# Appendix: Logarithmic growth of the hydrogen-modified thickness in a nitride film

## 1. Statement and conventions

A hydrogen plasma exposes the flat surface $z=0$ of a model silicon nitride film that fills the half-space $z\ge 0$. The ion fluence $\Phi$ is the number of incident ions per unit area, $\sigma$ is the modification cross-section at the surface, and $L$ is the decay length of the modification rate with depth. The dimensionless dose is $a=\sigma\Phi>0$. The modified fraction at depth $z$ is

$$f(z)=1-\exp\!\left(-a\,e^{-z/L}\right).$$

The equivalent fully modified thickness $h$ is the thickness of a layer with $f=1$ that contains the same amount of modified material:

$$h(a)=\int_0^\infty f(z)\,dz .$$

Depth is measured in the original film, so swelling does not enter $h$, and no material is removed during the exposure. With the natural logarithm, Euler's constant $\gamma$ and the exponential integral

$$E_1(a)=\int_a^\infty \frac{e^{-u}}{u}\,du ,$$

the result is

$$\boxed{\,h(a)=L\left[\ln a+\gamma+E_1(a)\right]\,}$$

It tends to $La$ at low dose and to $L(\ln a+\gamma)$ at high dose. Two derivations follow. The first integrates a continuous profile over depth. The second counts ions and averages the depth of the deepest modification.

## 2. First derivation: integration over depth

**Profile.** Let unmodified material at depth $z$ convert at a rate proportional to its remaining fraction and to the attenuated ion action:

$$\frac{\partial f}{\partial \Phi}=\sigma e^{-z/L}(1-f),\qquad f=0\ \text{at}\ \Phi=0 .$$

At fixed $z$ the solution is $1-f=\exp(-\sigma\Phi e^{-z/L})$, which is the stated profile.

**Change of variable.** Put $u=a e^{-z/L}$. Then $dz=-L\,du/u$, the surface corresponds to $u=a$, and infinite depth corresponds to $u=0$. Hence

$$\frac{h}{L}=\int_0^a\frac{1-e^{-u}}{u}\,du .$$

The integrand tends to 1 as $u\to0$, so the integral converges.

**First integration by parts.** Integrating $1/u$ to $\ln u$ gives

$$\frac{h}{L}=\Big[(1-e^{-u})\ln u\Big]_0^a-\int_0^a e^{-u}\ln u\,du .$$

The lower boundary term vanishes because $0\le 1-e^{-u}\le u$ and $u\ln u\to0$. Splitting the remaining integral gives

$$\frac{h}{L}=(1-e^{-a})\ln a-\int_0^\infty e^{-u}\ln u\,du+\int_a^\infty e^{-u}\ln u\,du .$$

**Full-range integral.** Differentiating $\Gamma(s)=\int_0^\infty u^{s-1}e^{-u}\,du$ with respect to $s$ at $s=1$ gives

$$\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma .$$

**Upper-range integral.** A second integration by parts gives

$$\int_a^\infty e^{-u}\ln u\,du=\Big[-e^{-u}\ln u\Big]_a^\infty+\int_a^\infty\frac{e^{-u}}{u}\,du=e^{-a}\ln a+E_1(a).$$

**Sum.** The terms in $e^{-a}\ln a$ cancel:

$$\frac{h}{L}=(1-e^{-a})\ln a+\gamma+e^{-a}\ln a+E_1(a)=\ln a+\gamma+E_1(a).$$

## 3. Second derivation: the deepest of a random number of ions

**Counting model.** Divide the film into columns of cross-sectional area $\sigma$, perpendicular to the surface. The number $N$ of ions that land on a column follows a Poisson distribution with mean $\sigma\Phi=a$. Each ion modifies its column from the surface down to a random depth $D$, with $P(D>z)=e^{-z/L}$. The depths are independent of each other and of $N$.

A point at depth $z$ stays unmodified if none of the $N$ ions acts beyond $z$. Averaging over $N$,

$$1-f(z)=\sum_{n=0}^\infty e^{-a}\frac{a^n}{n!}\left(1-e^{-z/L}\right)^n=\exp\!\left(-a e^{-z/L}\right).$$

The counting model therefore has the stated profile. A column is modified down to the largest of its $N$ depths, or not at all if $N=0$. The thickness $h$ is the mean of this largest depth.

**Mean for a fixed number of ions.** For $n\geq1$ ions the mean largest depth is the integral of the probability that it exceeds $z$. With $v=1-e^{-z/L}$ and $dz=L\,dv/(1-v)$,

$$\int_0^\infty\left[1-(1-e^{-z/L})^n\right]dz=L\int_0^1\frac{1-v^n}{1-v}\,dv=L\sum_{k=0}^{n-1}\int_0^1v^k\,dv=L H_n ,$$

where $H_n=1+\tfrac12+\dots+\tfrac1n$. For $n=0$ the depth is zero, in agreement with $H_0=0$.

**Average over the number of ions.** The scaled thickness $S(a)=h/L$ is

$$S(a)=e^{-a}\sum_{n=0}^\infty\frac{a^n}{n!}H_n .$$

Since $H_n\le n$, the power series converges for every $a$ and may be differentiated term by term. With $H_{n+1}-H_n=1/(n+1)$,

$$S'(a)=e^{-a}\sum_{n=0}^\infty\frac{a^n}{n!}\,\frac{1}{n+1}=\frac{e^{-a}}{a}\sum_{n=0}^\infty\frac{a^{n+1}}{(n+1)!}=\frac{1-e^{-a}}{a}.$$

The function $\ln a+E_1(a)$ has the same derivative, because $E_1'(a)=-e^{-a}/a$. Therefore

$$S(a)=\ln a+E_1(a)+C$$

with a constant $C$, which the high-dose limit determines.

**Bounds on the harmonic numbers.** Euler's constant is the limit of $H_n-\ln n$. The inequalities

$$\frac{1}{n+2}<\ln\frac{n+2}{n+1}<\frac1{n+1}$$

show that $H_n-\ln(n+1)$ increases with $n$ and that $H_{n+1}-\ln(n+1)$ decreases. Both sequences tend to $\gamma$, so for $n\ge0$

$$\gamma-\frac1{n+1}\le H_n-\ln(n+1)\le\gamma .$$

Write $\langle\cdot\rangle$ for the Poisson average. The sum evaluated for $S'$ shows that

$$\left\langle\frac1{N+1}\right\rangle=\frac{1-e^{-a}}{a},$$

which tends to zero as $a\to\infty$. Averaging the bounds then gives $S(a)-\langle\ln(N+1)\rangle\to\gamma$.

**Average logarithm.** Since the logarithm is concave, Jensen's inequality gives an upper bound. The inequality $\ln x\ge1-1/x$, applied to $x=(N+1)/a$, gives a lower one:

$$e^{-a}=1-a\left\langle\frac1{N+1}\right\rangle\le\left\langle\ln\frac{N+1}{a}\right\rangle\le\ln\!\left(1+\frac1a\right).$$

Both bounds tend to zero, so $S(a)-\ln a\to\gamma$. Also, replacing $1/u$ by its largest value $1/a$ in the definition of $E_1$ gives $0<E_1(a)<e^{-a}/a$, which tends to zero. Hence $C=\gamma$, and

$$h=L\left[\ln a+\gamma+E_1(a)\right].$$

## 4. Limits and the low-dose nitride film

**Low dose.** For $u>0$, $1-u/2\le(1-e^{-u})/u\le1$. Integration from 0 to $a$ gives

$$L\left(a-\frac{a^2}{4}\right)\le h\le La .$$

The linear law thus overestimates $h$ by at most $La^2/4$. Term-by-term integration of the exponential series gives the expansion

$$\frac hL=\sum_{k=1}^\infty\frac{(-1)^{k+1}a^k}{k\,k!}=a-\frac{a^2}{4}+\frac{a^3}{18}-\dots$$

**High dose.** The bound on $E_1$ gives

$$0<h-L(\ln a+\gamma)<L\frac{e^{-a}}a .$$

The growth per unit of $\ln a$ is

$$\frac{dh}{d\ln a}=L\left(1-e^{-a}\right),$$

which tends to $L$. In this limit, multiplying the fluence by a factor $r$ adds $L\ln r$ to the thickness.

The scaled thickness $h/L$, which depends only on the dose $a$, is plotted against $a$ on a logarithmic axis, together with the linear law $a$ and the logarithmic law $\ln a+\gamma$. The full result follows the linear law at low dose, then falls below it and approaches the logarithmic law from above. The logarithmic law is negative for doses below $a=e^{-\gamma}=$ 0.561, where the full result stays positive.

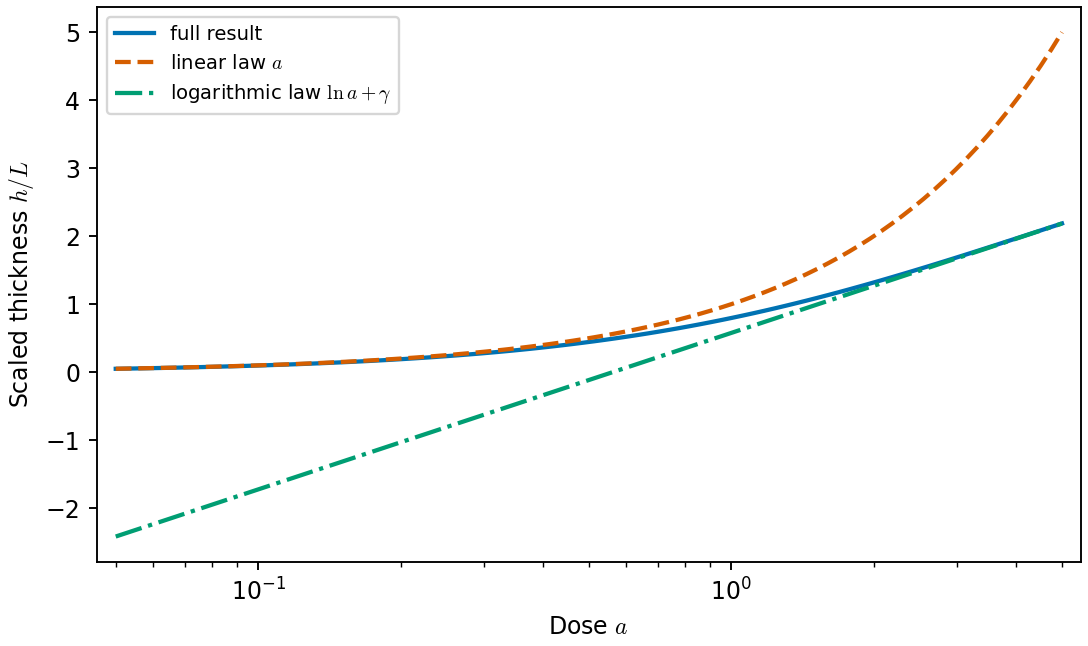

**Numerical case.** Take $a=$ 0.1, an assumed cross-section $\sigma=$ 10⁻¹⁶ cm² and an assumed decay length $L=$ 2 nm. The fluence is $\Phi=a/\sigma=$ 1.00 × 10¹⁵ cm⁻². The model gives:

- equivalent thickness $h=$ 0.1951 nm;
- linear law $La=$ 0.2000 nm, larger than $h$ by 0.00489 nm;
- logarithmic law $L(\ln a+\gamma)=$ −3.45 nm, a negative value that cannot represent a thickness.

The term $E_1(a)$ is therefore essential at this dose: it cancels the negative logarithm and leaves the linear growth. The change between the two laws appears in scaled form below.

| Dose $a$ | $h/L$ | $\ln a+\gamma$ | $d(h/L)/d\ln a$ |
|---:|---:|---:|---:|
| 0.1 | 0.09755 | −1.725 | 0.09516 |
| 1 | 0.7966 | 0.5772 | 0.6321 |
| 10 | 2.880 | 2.880 | 1.000 |

## 5. What each route assumes

**Shared premises.** Both routes take $\sigma$ and $L$ as constants during the exposure, start from unmodified material, and leave out removal, recovery and diffusion of the modified state. Both integrate over a half-space. For a film of finite thickness $d$ with the same profile, the part beyond $d$ must be subtracted. Shifting the origin to $z=d$ reproduces the original integral with dose $a e^{-d/L}$, so

$$h_d=h(a)-h\!\left(a e^{-d/L}\right),\qquad 0<h-h_d\le La\,e^{-d/L}.$$

For an assumed film thickness $d=$ 10 nm, the subtraction in the numerical case is 0.00135 nm.

**First route.** The depth integral assumes a continuous modified fraction, first-order conversion at each depth, and an exponentially attenuated rate. It makes no statement about how modified sites at different depths are correlated. Mathematically, it uses $\Gamma'(1)=-\gamma$.

**Second route.** The counting argument assumes Poisson arrivals, independent exponential depths, and modification of a column without gaps from the surface to the deepest point reached. Repeated modification of the same material adds nothing. Mathematically, it uses the definition of $\gamma$ through harmonic numbers and needs no integral of $e^{-u}\ln u$.

These stronger physical premises also fix the lateral distribution. A fraction $e^{-a}$ of the columns receives no ion, and the mean modified depth of the others is $h/(1-e^{-a})$. In the numerical case the untouched fraction is 0.905, and the mean depth in the remaining columns is 2.05 nm. In the counting model, the small equivalent thickness thus describes sparse columns with a mean depth greater than $L$, rather than a uniform modified layer. The first route gives the same $h$ without selecting this lateral arrangement, because $h$ depends on the mean modified fraction at each depth.